# Uneven gate injection in the cold-FET impedances

## 1. The relations and their premises

A field-effect transistor at zero drain bias, with its Schottky gate in forward conduction, is called a cold FET. If the gate current enters the channel evenly, its small-signal impedances obey

$$
\begin{aligned}
\operatorname{Re}Z_{11}&=R_g+R_s+\frac{R_{ch}}{3}+\frac{nkT}{qI_g},\\
\operatorname{Re}Z_{12}&=R_s+\frac{R_{ch}}{2},\\
\operatorname{Re}Z_{22}&=R_s+R_d+R_{ch}.
\end{aligned}\tag{1}
$$

Here $R_g$, $R_s$ and $R_d$ are the series resistances of gate, source and drain, and $R_{ch}$ is the end-to-end resistance of the channel under the gate. The dc gate current is $I_g$, the ideality factor $n$, the temperature $T$, the Boltzmann constant $k$ and the elementary charge $q$. We abbreviate

$$
V_T=\frac{nkT}{q},\qquad r_j=\frac{V_T}{I_g}.
$$

Equation (1) rests on six premises.

1. The channel is a one-dimensional resistor with coordinate $u$, running from $0$ at the source end to $1$ at the drain end. Its resistance per unit length depends on neither position nor voltage.
2. The gate metal is an equipotential at $V_G$, reached through the lumped resistance $R_g$. The fingers are identical and in parallel, so they act as one gate.
3. Each element $du$ of the gate is a diode that passes the current $J(u)\,du$ into the channel, with $J=I_0\exp[(V_G-V(u))/V_T]$ and $V(u)$ the channel potential. The forward bias is taken large enough to drop the $-1$ of the diode law. The quantities $I_0$ and $V_T$ are constants.
4. The frequency is low enough to leave out the junction capacitance. Lead inductances in series add to the imaginary parts and do not enter (1).
5. The source and drain terminals are at the same dc potential, and the bias network does not load the signal.
6. The gate current, both its dc part and its signal part, is spread evenly along the channel.

We keep premises 1 to 5 and drop premise 6.

Port 1 is gate to source and port 2 is drain to source. The signal currents $i_1$ and $i_2$ count as positive into the gate and the drain. The channel current, $I(u)$ for dc and $i(u)$ for the signal, counts as positive toward the source. A prime means $d/du$.

The source resistance carries $i_1+i_2$, while $R_g$ carries $i_1$ and $R_d$ carries $i_2$. If $z_{11}$, $z_{12}$ and $z_{22}$ are the impedances of the gate junction and channel without these resistors, then

$$
\operatorname{Re}Z_{11}=R_g+R_s+z_{11},\qquad
\operatorname{Re}Z_{12}=R_s+z_{12},\qquad
\operatorname{Re}Z_{22}=R_s+R_d+z_{22}.\tag{2}
$$

## 2. The port voltages for any distribution of current

Ohm's law and current conservation in the channel give

$$
V'=R_{ch}I,\qquad I'=-J.\tag{3}
$$

Describe the dc injection by a weight $w$ and by the fraction $S$ of the gate current that enters on the drain side of $u$:

$$
w(u)=\frac{J(u)}{I_g},\qquad S(u)=\int_u^1 w(s)\,ds,\qquad S(0)=1,\quad S(1)=0.
$$

> **Predict.** Suppose the dc current crowds toward the ends of the channel while its total $I_g$ stays fixed. Does the summed small-signal conductance of the gate diodes rise, fall or stay the same?

**Answer.** It stays the same. By premise 3 an element has the conductance $J\,du/V_T=w\,du/r_j$. Since $w$ integrates to one, the sum is $1/r_j$ for any shape of $w$.

Let $\varphi(u)$ be the signal voltage across the junction, gate minus channel. The gate is an equipotential, so $\varphi$ falls along the channel by as much as the channel potential rises. Linearising (3) gives

$$
\varphi'=-R_{ch}\,i,\qquad i'=-\frac{w\varphi}{r_j},\qquad i(0)=i_1+i_2,\quad i(1)=i_2.\tag{4}
$$

The inner port voltages, measured from the source end of the channel, are $v_1=\varphi(0)$ and $v_2=\varphi(0)-\varphi(1)$.

Integrating the second equation of (4) over the channel gives $\int_0^1w\varphi\,du=r_ji_1$. Because $w=-S'$, integration by parts turns the same integral into $\varphi(0)+\int_0^1S\varphi'\,du$. With the first equation of (4) we obtain

$$
v_1=r_ji_1+R_{ch}\int_0^1S\,i\,du,\qquad
v_2=R_{ch}\int_0^1 i\,du.\tag{5}
$$

Premise 6 has not been used in (5). The term $r_j=nkT/(qI_g)$ therefore survives when that premise is dropped, and the whole correction lies in the two integrals.

## 3. Where even injection enters

> **Predict.** Evaluate (5) with premise 6. In how many places do you need the premise, and which numbers multiply $R_{ch}$?

**Answer.** It is needed in two places. Even dc injection fixes the weight, and even signal injection fixes the channel current:

$$
S^{(0)}=1-u,\qquad i^{(0)}=i_2+i_1(1-u).\tag{6}
$$

With $\int_0^1(1-u)^2du=1/3$ and $\int_0^1(1-u)\,du=1/2$, equation (5) becomes

$$
v_1=\left(r_j+\frac{R_{ch}}{3}\right)i_1+\frac{R_{ch}}{2}\,i_2,\qquad
v_2=\frac{R_{ch}}{2}\,i_1+R_{ch}\,i_2.
$$

Inserting these impedances in (2) gives (1). The factor $1/3$ contains the linear profile twice, once from the weight and once from the current. The factor $1/2$ contains it once.

> **Predict.** Current in the channel makes the channel potential vary, and the diodes respond to that potential. Which dimensionless number measures the resulting unevenness? Is it the same for the bias and for the signal?

**Answer.** Take the logarithmic derivative of the diode law and use (3). Then divide the first equation of (4) by $r_j$. The results are

$$
\frac{w'}{w}=-\varepsilon\,\frac{I}{I_g},\qquad
\frac{\varphi'}{r_j}=-\varepsilon\,i,\qquad
\varepsilon=\frac{R_{ch}}{r_j}=\frac{qI_gR_{ch}}{nkT}.\tag{7}
$$

One number, $\varepsilon$, governs both. It is the voltage $I_gR_{ch}$ measured in units of $V_T$. Premise 6 is the limit $\varepsilon\to0$, and a first correction has to include both effects, since both begin at order $\varepsilon$.

## 4. The bias current to first order

Let $f$ be the fraction of $I_g$ that leaves through the source. The rest leaves through the drain, so $I(0)=fI_g$ and $I(1)=-(1-f)I_g$. For even injection the channel current is

$$
I(u)=I_g\,(f-u).
$$

Both terminals are at zero dc potential, which puts the channel ends at $V(0)=fI_gR_s$ and $V(1)=(1-f)I_gR_d$. Their difference has to equal $R_{ch}\int_0^1I\,du=R_{ch}I_g(f-1/2)$. Solving for $f$ gives

$$
f=\frac{R_d+R_{ch}/2}{R_s+R_d+R_{ch}}.\tag{8}
$$

This is the value at zeroth order in $\varepsilon$. It suffices for the first correction, where $f$ appears multiplied by $\varepsilon$.

> **Predict.** At which point of the channel is the injected current density smallest?

**Answer.** At $u=f$. The channel current changes direction there, so the channel potential has its maximum and the forward voltage on the junction has its minimum.

To find the profile, write $w=1+\varepsilon w^{(1)}+O(\varepsilon^2)$. Equation (7) gives $dw^{(1)}/du=u-f$. The constant of integration follows from $\int_0^1w^{(1)}du=0$, which keeps the total current at $I_g$:

$$
w^{(1)}=\frac{u^2}{2}-fu+\frac f2-\frac16.
$$

Integrating from $u$ to $1$ gives $S=1-u+\varepsilon S^{(1)}+O(\varepsilon^2)$, with

$$
S^{(1)}=\frac{u(1-u)(1+u-3f)}{6}.\tag{9}
$$

## 5. The signal current to first order

> **Predict.** Drive the drain with $i_2$ and leave the gate open for the signal, so that $i_1=0$. Does any signal current cross the junction? Will $z_{22}$ lie above or below $R_{ch}$?

The answer follows from the junction voltage. Integrate the second equation of (7) from the source end, and take $\varphi(0)=v_1$ from (5):

$$
\frac{\varphi(u)}{r_j}=i_1+\varepsilon\left[\int_0^1S\,i\,ds-\int_0^u i\,ds\right].
$$

The bracket is already multiplied by $\varepsilon$, so the profiles (6) may be used inside it:

$$
\frac{\varphi}{r_j}=i_1+\varepsilon\left[i_1\left(\frac13-u+\frac{u^2}{2}\right)+i_2\left(\frac12-u\right)\right]+O(\varepsilon^2).
$$

Multiplication by $w$ gives the signal current injected per unit $u$:

$$
-i'=i_1+\varepsilon\left[i_1w^{(1)}+i_1\left(\frac13-u+\frac{u^2}{2}\right)+i_2\left(\frac12-u\right)\right]+O(\varepsilon^2).
$$

**Answer.** For $i_1=0$ the injection is $\varepsilon i_2(1/2-u)$. Its integral vanishes, but it is negative in the drain half and positive in the source half. Part of the signal current leaves the channel near the drain, travels through the gate metal and returns near the source. This path is in parallel with the channel, so $z_{22}$ lies below $R_{ch}$.

Integrating from $u$ to $1$ with $i(1)=i_2$ gives $i=i^{(0)}+\varepsilon i^{(1)}+O(\varepsilon^2)$, where

$$
i^{(1)}=i_1S^{(1)}-i_1\,\frac{u(1-u)(2-u)}{6}-i_2\,\frac{u(1-u)}{2}.\tag{10}
$$

Each term vanishes at both ends of the channel, so the boundary conditions in (4) remain satisfied. The first term comes from the uneven bias. The other two come from the variation of the signal voltage along the junction.

## 6. The first correction

Insert (9) and (10) in (5). The changes of the port voltages at first order are

$$
\Delta v_1=\varepsilon R_{ch}\int_0^1\left[S^{(1)}i^{(0)}+(1-u)\,i^{(1)}\right]du,\qquad
\Delta v_2=\varepsilon R_{ch}\int_0^1 i^{(1)}du.
$$

> **Predict.** Which of the three impedances is unaffected by the uneven bias at this order? Look for the place where $S^{(1)}$ is missing.

**Answer.** It is $z_{22}$. This is the coefficient of $i_2$ in $v_2$, and the $i_2$ term of (10) does not contain $S^{(1)}$.

All the integrals reduce to

$$
\int_0^1u(1-u)\,du=\frac16,\qquad
\int_0^1u^2(1-u)\,du=\int_0^1u(1-u)^2du=\frac1{12},\qquad
\int_0^1u^2(1-u)^2du=\frac1{30}.
$$

The bias contributes $2\int_0^1(1-u)S^{(1)}du$ to $z_{11}$ and $\int_0^1S^{(1)}du$ to $z_{12}$. The last two terms of (10) supply the signal contributions. In units of $\varepsilon R_{ch}$ the results are:

| Impedance | Uneven bias | Uneven signal voltage | Sum |
|---|---|---|---|
| $z_{11}$ | $7/180-f/12$ | $-1/45$ | $(1-5f)/60$ |
| $z_{12}$ | $1/24-f/12$ | $-1/24$ | $-f/12$ |
| $z_{22}$ | $0$ | $-1/12$ | $-1/12$ |

The coefficient of $i_2$ in $\Delta v_1$ equals the coefficient of $i_1$ in $\Delta v_2$, so $z_{21}=z_{12}$ still holds. Under premises 1 to 5, and with terms of order $\varepsilon^2R_{ch}$ omitted, (1) is replaced by

$$
\boxed{
\begin{aligned}
\operatorname{Re}Z_{11}&=R_g+R_s+\frac{nkT}{qI_g}+R_{ch}\left[\frac13-\frac{(5f-1)\,\varepsilon}{60}\right],\\
\operatorname{Re}Z_{12}&=R_s+R_{ch}\left[\frac12-\frac{f\varepsilon}{12}\right],\\
\operatorname{Re}Z_{22}&=R_s+R_d+R_{ch}\left[1-\frac{\varepsilon}{12}\right].
\end{aligned}}\tag{11}
$$

The corrections to $Z_{12}$ and $Z_{22}$ are negative, and the correction to $Z_{11}$ is negative for $f>1/5$. For $R_s=R_d$, equation (8) gives $f=1/2$, and the three brackets become $1/3-\varepsilon/40$, $1/2-\varepsilon/24$ and $1-\varepsilon/12$.

Since $\varepsilon$ is proportional to $I_g$, the resistances $\operatorname{Re}Z_{12}$ and $\operatorname{Re}Z_{22}$ fall linearly with gate current at this order. In (1) they do not depend on it.

## 7. What the correction does to extracted resistances

Suppose that $R_{ch}$ and $r_j$ are known and that (1) is solved for the three series resistances. The estimates, marked by a hat, are

$$
\begin{aligned}
\hat R_s&=\operatorname{Re}Z_{12}-R_{ch}/2,\\
\hat R_d&=\operatorname{Re}(Z_{22}-Z_{12})-R_{ch}/2,\\
\hat R_g&=\operatorname{Re}(Z_{11}-Z_{12})-r_j+R_{ch}/6.
\end{aligned}
$$

> **Predict.** Exchanging the names of source and drain replaces $f$ by $1-f$. What does this require of the three errors when the device follows (11)?

**Answer.** The source and drain errors must turn into each other, and the gate error must stay the same. The gate error is at most linear in $f$, so it cannot depend on $f$. Substituting (11) confirms this:

$$
\hat R_s-R_s=-\frac{f\,\varepsilon R_{ch}}{12},\qquad
\hat R_d-R_d=-\frac{(1-f)\,\varepsilon R_{ch}}{12},\qquad
\hat R_g-R_g=+\frac{\varepsilon R_{ch}}{60}.\tag{12}
$$

The source and drain resistances come out too small and the gate resistance too large.

If $n$ is unknown, (1) allows $r_j$ to be removed by drawing a straight line through $\operatorname{Re}Z_{11}$ against $1/I_g$ and reading off its intercept at $1/I_g=0$.

> **Predict.** Does this extrapolation also remove the correction?

**Answer.** It enlarges it. Write the first line of (11) as

$$
\operatorname{Re}Z_{11}=R_0+\frac{V_T}{I_g}+cI_g,\qquad
R_0=R_g+R_s+\frac{R_{ch}}{3},\qquad
c=-\frac{(5f-1)R_{ch}^2}{60\,V_T}.
$$

The line through the values $Z_a$ and $Z_b$ of $\operatorname{Re}Z_{11}$ at two currents $I_a$ and $I_b$ has the intercept

$$
\frac{I_bZ_b-I_aZ_a}{I_b-I_a}=R_0+c\,(I_a+I_b).\tag{13}
$$

Its error is the sum of the corrections at the two currents.

## 8. The size in a power FET

Take a model of a multi-finger GaAs power FET with total gate width $W$ = 1 mm, at $T$ = 300 K and $I_g$ = 50 mA. The following parameters are all assumed, and the numbers that follow from them belong to the model.

| Assumed parameter | Value |
|---|---|
| Gate length $L$ | 1 µm |
| Sheet resistance $R_\square$ of the channel under the gate | 500 Ω |
| Ideality factor $n$ | 1.2 |
| Gate resistance $R_g$ | 0.3 Ω |
| Source resistance $R_s$ | 0.4 Ω |
| Drain resistance $R_d$ | 0.8 Ω |

The fingers in parallel give $R_{ch}=R_\square L/W$ = 0.500 Ω.

> **Predict.** A wider gate has a smaller $R_{ch}$. At a fixed gate current per unit area, does it also have a smaller $\varepsilon$?

**Answer.** No. With the mean current density $j_g=I_g/(WL)$, equation (7) gives

$$
\varepsilon=\frac{R_\square L^2j_g}{V_T}.
$$

The width cancels, and the gate length enters squared.

In the model $j_g$ = 5000 A/cm², $V_T$ = 31.0 mV and $r_j$ = 0.620 Ω. Hence $\varepsilon$ = 0.806, and (8) gives $f$ = 0.618.

> **Predict.** Use these values of $\varepsilon$ and $f$ to estimate the three corrections. Which impedance changes by the largest fraction of itself?

**Answer.** It is $\operatorname{Re}Z_{12}$, as the evaluation of (11) shows.

| Quantity | Even injection, (1), in Ω | First correction in Ω | Relative change in % |
|---|---|---|---|
| $\operatorname{Re}Z_{11}$ | 1.49 | −0.0140 | −0.94 |
| $\operatorname{Re}Z_{12}$ | 0.650 | −0.0207 | −3.2 |
| $\operatorname{Re}Z_{22}$ | 1.70 | −0.0336 | −2.0 |

The factors $1/3$, $1/2$ and $1$ become 0.305, 0.459 and 0.933. The uneven bias supplies 36 % of the correction to $Z_{11}$ and 19 % of the correction to $Z_{12}$. A calculation that kept $w=1$ would miss these parts.

By (12), the extracted source resistance is too small by 0.0207 Ω, or 5.2 %. The drain resistance is too small by 1.6 %, and the gate resistance is too large by 2.2 %. A straight line through the values at 20 mA and 50 mA has, by (13), an intercept that is too low by 0.0196 Ω.

> **Predict.** How far must the gate current be lowered to keep the relative error of $\hat R_s$ within a tolerance $\eta$? What happens to the term $r_j$?

**Answer.** The first equation of (12) and the definition of $\varepsilon$ give, at first order,

$$
I_g\le\frac{12\,\eta\,R_sV_T}{fR_{ch}^2}.
$$

For $\eta$ = 1 % the limit is 9.6 mA. At that current the term $r_j$, which has to be subtracted from $\operatorname{Re}Z_{11}$, has grown to 3.2 Ω. The two effects are tied together by $\varepsilon r_j=R_{ch}$: lowering the correction by some factor raises $r_j$ by the same factor.

## 9. A check without expansion

The model's $\varepsilon$ is not much smaller than one, so the omitted terms need a test. Under premises 1 to 5, equations (3) and (4) can be solved in closed form. Introduce two angles $a$ and $b$ between $0$ and $\pi/2$, and set $\kappa=a+b$ and $\theta=\kappa u-a$. Then

$$
w=\frac{2\kappa^2}{\varepsilon}\sec^2\theta,\qquad
\frac{I}{I_g}=-\frac{2\kappa}{\varepsilon}\tan\theta
$$

satisfy $I'=-I_gw$ and the first equation of (7), as differentiation shows. The diode law gives $V(1)-V(0)=V_T\ln[w(0)/w(1)]$. The two end currents and the condition of zero drain bias therefore require

$$
2\kappa\tan a=\varepsilon f,\qquad
2\kappa\tan b=\varepsilon(1-f),\qquad
(1-f)R_d-fR_s=2r_j\ln\frac{\cos b}{\cos a}.\tag{14}
$$

These three equations determine $a$, $b$ and $f$, and they replace (8).

> **Predict.** Eliminate $i$ from (4) with this weight. Which equation does $\varphi$ obey as a function of $\theta$, and does $\tan\theta$ solve it?

**Answer.** The equation is $d^2\varphi/d\theta^2=2\sec^2\theta\,\varphi$. It is solved by $\tan\theta$ and also by $1+\theta\tan\theta$, so

$$
\varphi=A\tan\theta+B\,(1+\theta\tan\theta),\qquad
i=-\frac{\kappa}{R_{ch}}\sec^2\theta\,\bigl[A+B(\theta+\sin\theta\cos\theta)\bigr].
$$

Impose $i=i_1+i_2$ at $\theta=-a$ and $i=i_2$ at $\theta=b$. Eliminating $A$ gives

$$
B=\frac{R_{ch}}{\kappa H}\left[(i_1+i_2)\cos^2a-i_2\cos^2b\right],\qquad
H=\kappa+\sin a\cos a+\sin b\cos b.
$$

The junction voltage can be rewritten as $\varphi=B\cos^2\theta-(R_{ch}/\kappa)\,i\sin\theta\cos\theta$. Evaluating it at the two ends yields $v_1$ and $v_2$, and so

$$
\begin{aligned}
z_{11}&=\frac{R_{ch}}{\kappa}\left[\sin a\cos a+\frac{\cos^4a}{H}\right],\\
z_{12}&=\frac{R_{ch}}{\kappa}\left[\sin a\cos a+\frac{\cos^2a\,(\cos^2a-\cos^2b)}{H}\right],\\
z_{22}&=\frac{R_{ch}}{\kappa}\left[\sin a\cos a+\sin b\cos b+\frac{(\cos^2a-\cos^2b)^2}{H}\right].
\end{aligned}\tag{15}
$$

For the model at 50 mA, the numerical solution of (14) is $a$ = 0.381 rad, $b$ = 0.241 rad and $f$ = 0.620. The injected current density at the source end exceeds its minimum by the factor $\sec^2a$ = 1.16. The departures from (1) are:

| Quantity | First order, (11), in Ω | Closed form, (15), in Ω | Ratio of the two |
|---|---|---|---|
| $\operatorname{Re}Z_{11}$ | −0.0140 | −0.0132 | 1.06 |
| $\operatorname{Re}Z_{12}$ | −0.0207 | −0.0195 | 1.06 |
| $\operatorname{Re}Z_{22}$ | −0.0336 | −0.0318 | 1.05 |

The first correction has the right sign in all three impedances and overstates each departure by less than a tenth. With the closed form, the assumption of even injection makes the extracted source resistance of this model too small by 4.9 %, against 5.2 % at first order.

The departure of each of the three resistances from (1) is plotted against the gate current, with $R_{ch}$ = 0.500 Ω, $R_s$ = 0.4 Ω, $R_d$ = 0.8 Ω and $V_T$ = 31.0 mV held fixed. The first correction (11) gives straight lines, which the closed form (15) follows at small current. As the current grows the closed form bends toward smaller departures, but the first correction remains a fair estimate even at $\varepsilon=1$, reached at $I_g$ = 62.0 mA.

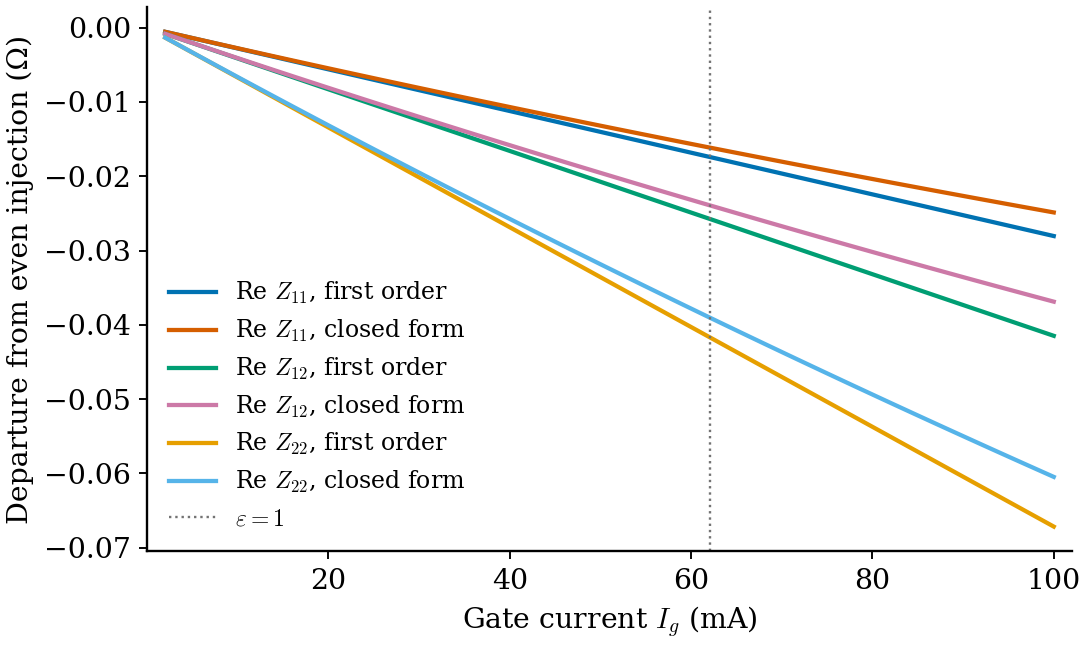

